Dear colleague,

A thin defect source at depth $z_0$ below the perfectly absorbing surface of a thick wafer loses the steady fraction $e^{-z_0/L}$ of its mobile defects to that surface, $L$ being their bulk diffusion length.

## Model and dimensionless groups

Take one mobile species with concentration $C(z,t)$, constant diffusivity $D$, no drift, and first-order bulk loss with constant lifetime $\tau$:

$$\partial_tC=D\,\partial_z^2C-\frac{C}{\tau}+g(z),\qquad L=\sqrt{D\tau}.$$

The front face captures with velocity $v$, so the flux into it is $J=D\,\partial_zC=vC$ at $z=0$. The back face absorbs perfectly: $C(W)=0$. The generation rate $g$ is uniform within $z_0\pm w$, a layer inside the wafer, and zero elsewhere.

By linearity, the captured fraction $f=J/\int g\,dz$ is independent of source strength. The remaining seven quantities involve two dimensions, length and time, which leaves five groups:

$$x=\frac{z_0}{L},\quad s=\frac{w}{L},\quad \kappa=\frac{vL}{D},\quad \beta=\frac{W}{L},\quad \theta=\frac{t}{\tau}.$$

Choose $p(z)$ with $L^2p''=p$, $Dp'(0)=v[p(0)-1]$ and $p(W)=0$. Multiplying the steady equation by $p$ and integrating twice by parts gives $J=\int pg\,dz$. Solving for $p$ and averaging over the layer,

$$p(z)=\frac{\sinh(\beta-z/L)}{\sinh\beta+\kappa^{-1}\cosh\beta},\qquad f=p(z_0)\,\frac{\sinh s}{s}.$$

The limit $s\to0$, $\kappa,\beta\to\infty$ gives

$$\boxed{f=e^{-x}}.$$

In each regime below, the groups not under discussion stay in this steady limit.

## Depth

For $x\ll1$, $f=1-x+x^2/2+\dots$, so the bulk takes the fraction $z_0/L$ to leading order. For $x\gg1$ capture is exponentially rare, each further $L\ln10$ of depth costing a factor of ten. Surface and bulk share equally at $z_0=L\ln2$.

## Source width

For $s\ll1$, $f=e^{-x}(1+s^2/6+\dots)$: the shallow half of the layer gains more than the deep half loses. For $s\gg1$, write

$$f=\frac{e^{-(x-s)}}{2s}\left(1-e^{-2s}\right).$$

The upper edge, $z_0-w$, now sets the exponent, and the relative correction is $-e^{-2s}$. The crossover, where width doubles $f$, is at $s=$ 2.18.

Uniform generation $g=G$ throughout a half-space has the bounded solution

$$C=G\tau\left(1-e^{-z/L}\right),\qquad J=GL.$$

The surface thus collects the output of one diffusion length. For $z\ll L$, $C\simeq G\tau(z/L)(1-z/2L)$; for $z\gg L$, $C$ saturates at $G\tau$.

## Surface strength

A finite capture velocity gives $f=e^{-x}\kappa/(1+\kappa)$. For $\kappa\gg1$, $f\simeq e^{-x}(1-1/\kappa)$; for $\kappa\ll1$, $f\simeq e^{-x}\kappa(1-\kappa)$. Capture is halved at the crossover velocity $v_c=D/L$.

## Wafer thickness

At finite $\beta$,

$$f=e^{-x}\left[1-e^{-2(\beta-x)}\,\frac{1-e^{-2x}}{1-e^{-2\beta}}\right].$$

For $\beta\gg1$ the leading relative correction is $-e^{-2(\beta-x)}(1-e^{-2x})$. Since $x<\beta$, the deficit is below 1% whenever $W>z_0+L\ln10$. For $\beta\ll1$ the two faces divide the defects linearly, with a small bulk loss:

$$f\simeq\left(1-\frac{z_0}{W}\right)\left[1-\frac{x(2\beta-x)}{6}\right].$$

The back face halves $f$ at $\beta=\tfrac12\ln(2e^{2x}-1)$.

## Time

Switch the source on at $t=0$, with $C=0$. A unit pulse at $z_0$ and its negative image at $-z_0$ deliver, per unit $\theta$, the surface flux

$$\varphi(\theta)=\frac{x}{2\sqrt\pi\,\theta^{3/2}}\,e^{-x^2/4\theta-\theta}.$$

Summing pulses gives $f=\int_0^\theta\varphi(u)\,du$, or

$$f=\tfrac12e^{-x}\operatorname{erfc}\!\left(\frac{x}{2\sqrt\theta}-\sqrt\theta\right)+\tfrac12e^{x}\operatorname{erfc}\!\left(\frac{x}{2\sqrt\theta}+\sqrt\theta\right).$$

At fixed $x$, the large-argument expansion of erfc yields

$$f\simeq\frac{2\sqrt\theta}{x\sqrt\pi}\,e^{-x^2/4\theta-\theta}\left(1-\frac{2\theta}{x^2}\right)\qquad(\theta\to0),$$

$$f\simeq e^{-x}-\frac{x\,e^{-\theta}}{2\sqrt\pi\,\theta^{3/2}}\qquad(\theta\to\infty).$$

The first erfc argument changes sign at $\theta=x/2$. The corresponding time, $t_c=z_0L/2D$, is the mean arrival time of the captured defects.

## Your arsenic implant

For arsenic at 200 keV into silicon at 200 °C, I assume a model layer that stays crystalline, with $z_0=$ 120 nm and $w=$ 60 nm. I also assume dilute, immobile, unsaturated traps of uniform density $N$ and capture radius $a=$ 0.5 nm. All results below belong to this model.

Smoluchowski's diffusion-limited rate, $1/\tau=4\pi aDN$ for $L\gg a$, gives $L=(4\pi aN)^{-1/2}$. The diffusivity cancels, so at fixed $a$ and $N$ the steady fraction reaching a perfect absorber is independent of temperature. For a thick wafer:

| Assumed $N$ (cm⁻³) | $L$ (nm) | $f$, thin plane | $f$, full layer |
|---|---|---|---|
| 10¹⁵ | 399 | 0.740 | 0.743 |
| 10¹⁶ | 126 | 0.386 | 0.401 |
| 10¹⁷ | 39.9 | 0.0494 | 0.0702 |
| 10¹⁸ | 12.6 | 7.40 × 10⁻⁵ | 9.04 × 10⁻⁴ |

The thin plane loses half its defects at $N=(\ln2)^2/4\pi az_0^2=$ 5.31 × 10¹⁵ cm⁻³. In the last row, width raises capture by a factor of 12.2.

The thin plane and the full layer give nearly the same capture while $L>w$, but at higher trap density the layer's curve falls more slowly, because its upper edge comes to set the exponent. The plot shows the steady fraction $f$ against $N$ for a thick wafer with a perfectly absorbing surface, at fixed $z_0=$ 120 nm, $w=$ 60 nm and $a=$ 0.5 nm. The vertical lines mark the thin plane's half-capture density and the density at which $L=w$, 4.42 × 10¹⁶ cm⁻³.

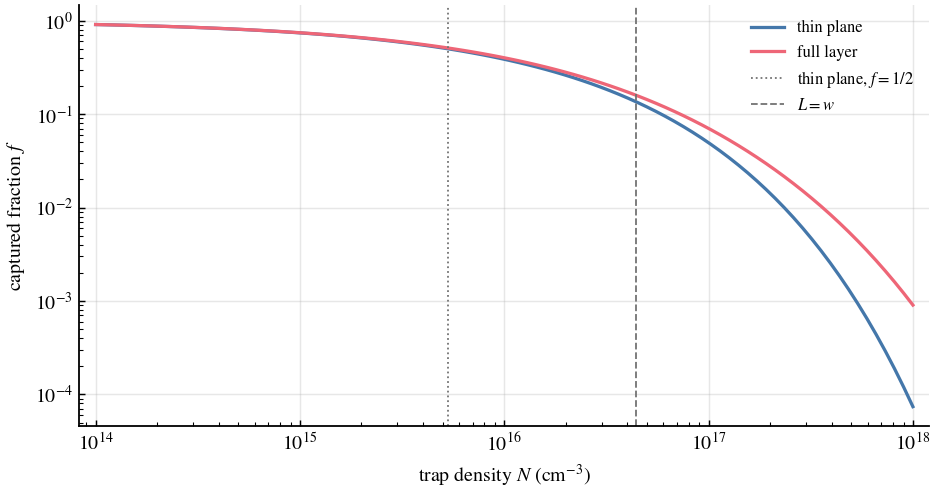

Assume further $D=D_0e^{-E_m/k_BT}$, with $D_0=$ 0.01 cm²/s and $E_m=$ 0.5 eV, so that $D=$ 4.72 × 10⁻⁸ cm²/s. The second row then has $\tau=$ 3.37 ms, $t_c=$ 1.60 ms and $v_c=$ 0.00374 cm/s; its thickness correction is below 1% beyond $W=$ 410 nm. Cooling to 25 °C lengthens both times by a factor of 1340.

In a thick wafer the steady factors combine as

$$f=\frac{\kappa}{1+\kappa}\,\frac{\sinh s}{s}\,e^{-z_0/L}.$$

If you move the layer at fixed $w$, $v$, $D$ and $\tau$, the slope of $\ln f$ against $z_0$ is therefore $-1/L$, whatever the source width and surface strength.